Lecturer: A hybrid silica film is treated with ozone to strip its organic ligands and is then annealed. Ellipsometry under dry nitrogen gives its thickness h and refractive index n at one wavelength. The readings are made up for this exercise:

As deposited: h₀ = 120.0 nm, n₀ = 1.480
After ozone: h₁ = 96.0 nm, n₁ = 1.310
After annealing: h₂ = 80.2 nm, n₂ = 1.377

The standard errors are σₕ = 0.4 nm and σₙ = 0.004. Within each pair the errors have correlation coefficient ρ = −0.8, and different pairs are independent. Find the porosity after ozone and the number of ligands removed per unit area.

Student: The index falls and then rises, while the thickness keeps falling. How can either of them count matter?

Lecturer: Combine them. Take the film to be uniform, isotropic, transparent and mixed on a scale far below the wavelength, with each polarizable unit feeling the Lorentz local field. The Lorentz–Lorenz relation then reads

q(n) ≡ (n² − 1)/(n² + 2) = (4π/3) Σ Nⱼαⱼ.

Here Nⱼ is the number density of species j, and αⱼ is its polarizability volume, the SI polarizability divided by 4πε₀. We take αⱼ to be independent of packing. Multiplying by h gives

Q ≡ h q(n) = (4π/3) Σ sⱼαⱼ,

where sⱼ = Nⱼh is the number per unit area. So Q is additive over components, and it is invariant when a film of fixed area shrinks without losing matter. The readings give Q₀ = 34.09 nm, Q₁ = 18.50 nm and Q₂ = 18.45 nm.

Student: Your sum leaves out the pores.

Lecturer: We treat them as empty, setting the index of dry nitrogen to 1, so they add thickness and nothing to Q. Suppose also that ozone removes all the ligands and leaves a skeleton of a model oxide with assumed index n_ox = 1.460 and assumed standard error 0.005. Write q_ox = q(n_ox). If that oxide would have thickness d when compacted, then Q₁ = d q_ox, and the pore volume fraction is

φ = 1 − d/h₁ = 1 − Q₁/(h₁q_ox) = 1 − q(n₁)/q_ox.

The model gives d = 67.5 nm and φ = 0.296.

Student: And the ligands? I would just take the lost thickness as their volume.

Lecturer: That misses any vacated space that stays open. The film shrank by 24.0 nm, but it now holds pores equivalent to φh₁ = 28.5 nm. Instead, split Q₀ into oxide and organic parts, Q₀ = Q_ox + Q_org. If the oxide part is unchanged by ozone, then Q_ox = Q₁ and

ΔQ ≡ Q₀ − Q₁ = Q_org = (4π/3) sα,

whatever the initial porosity. Here s counts the removed ligands per unit area. With an assumed polarizability volume α = 4 Å³ per ligand, the model gives s = 3ΔQ/(4πα) = 930 nm⁻².

Student: You subtracted two products of correlated readings. Couldn't the errors swallow the difference?

Lecturer: Carry them through to first order:

δQ = q δh + h q′ δn, with q′ = dq/dn = 6n/(n² + 2)².

Squaring and averaging gives

σ_Q² = (qσₕ)² + (hq′σₙ)² + 2ρ(qσₕ)(hq′σₙ).

The standard errors of Q₀, Q₁ and Q₂ are σ₀ = 0.166 nm, σ₁ = 0.164 nm and σ₂ = 0.115 nm. The negative correlation reduces them: with ρ = 0, σ₀ would be 0.268 nm. Independent pairs add in quadrature, so σ_Δ = √(σ₀² + σ₁²) and

ΔQ = 15.59 ± 0.23 nm.

At fixed α this means an error of 14 nm⁻² in s, or 1.5 percent. A small relative error in α passes into s with equal size and opposite sign. The oxide index does not enter s.

Student: It does enter the porosity.

Lecturer: Yes, while h₁ cancels there. Differentiating gives

δφ = −[q′(n₁)/q_ox] δn₁ + [q(n₁)q′(n_ox)/q_ox²] δn_ox.

The two terms contribute standard errors of 0.0083 and 0.0066. Taking them as independent, we get φ = 0.296 ± 0.011.

Student: So far you have used the invariance without testing it.

Lecturer: The anneal provides a test. The thickness drops by 16.5 percent, yet Q₂ − Q₁ = -0.05 ± 0.20 nm, where the error is √(σ₁² + σ₂²). The change lies within one standard error of zero, consistent with pores closing around a fixed amount of oxide.

A single curve of constant Q passes through the readings after ozone and after annealing, within their errors. The plot shows h = Q/q(n) against n, with Q held at Q₀ = 34.09 nm on the upper curve and at Q₁ = 18.50 nm on the lower. Ozone removes matter and takes the film from the upper curve to the lower, whereas the anneal only moves it along the lower curve to a smaller thickness and a higher index.

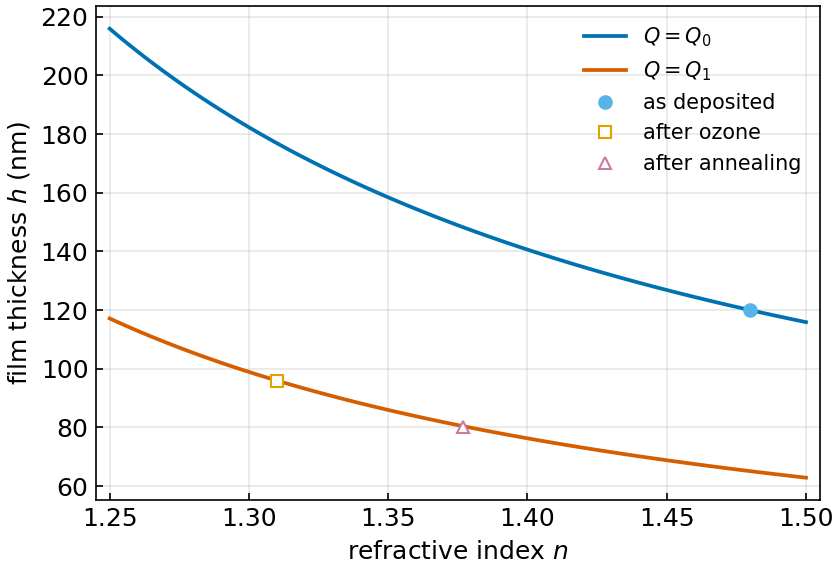

Student: That tests the anneal. The ozone step could still have taken some oxide away.

Lecturer: It could, and these readings would not reveal it. If a fraction f of the original oxide is lost, then Q₁ = (1 − f)Q_ox, and

ΔQ = Q_org + fQ₁/(1 − f).

A small oxide loss with a correspondingly smaller Q_org reproduces the same readings. The porosity is unaffected, because it was inferred from the treated film alone, but s is overestimated. The bias in Q_org equals σ_Δ when

f = σ_Δ/(Q₁ + σ_Δ) = 1.2 percent.

To keep that bias within the error bar on s, an independent count of silicon atoms per unit area, before and after ozone, must bound the oxide loss below this fraction.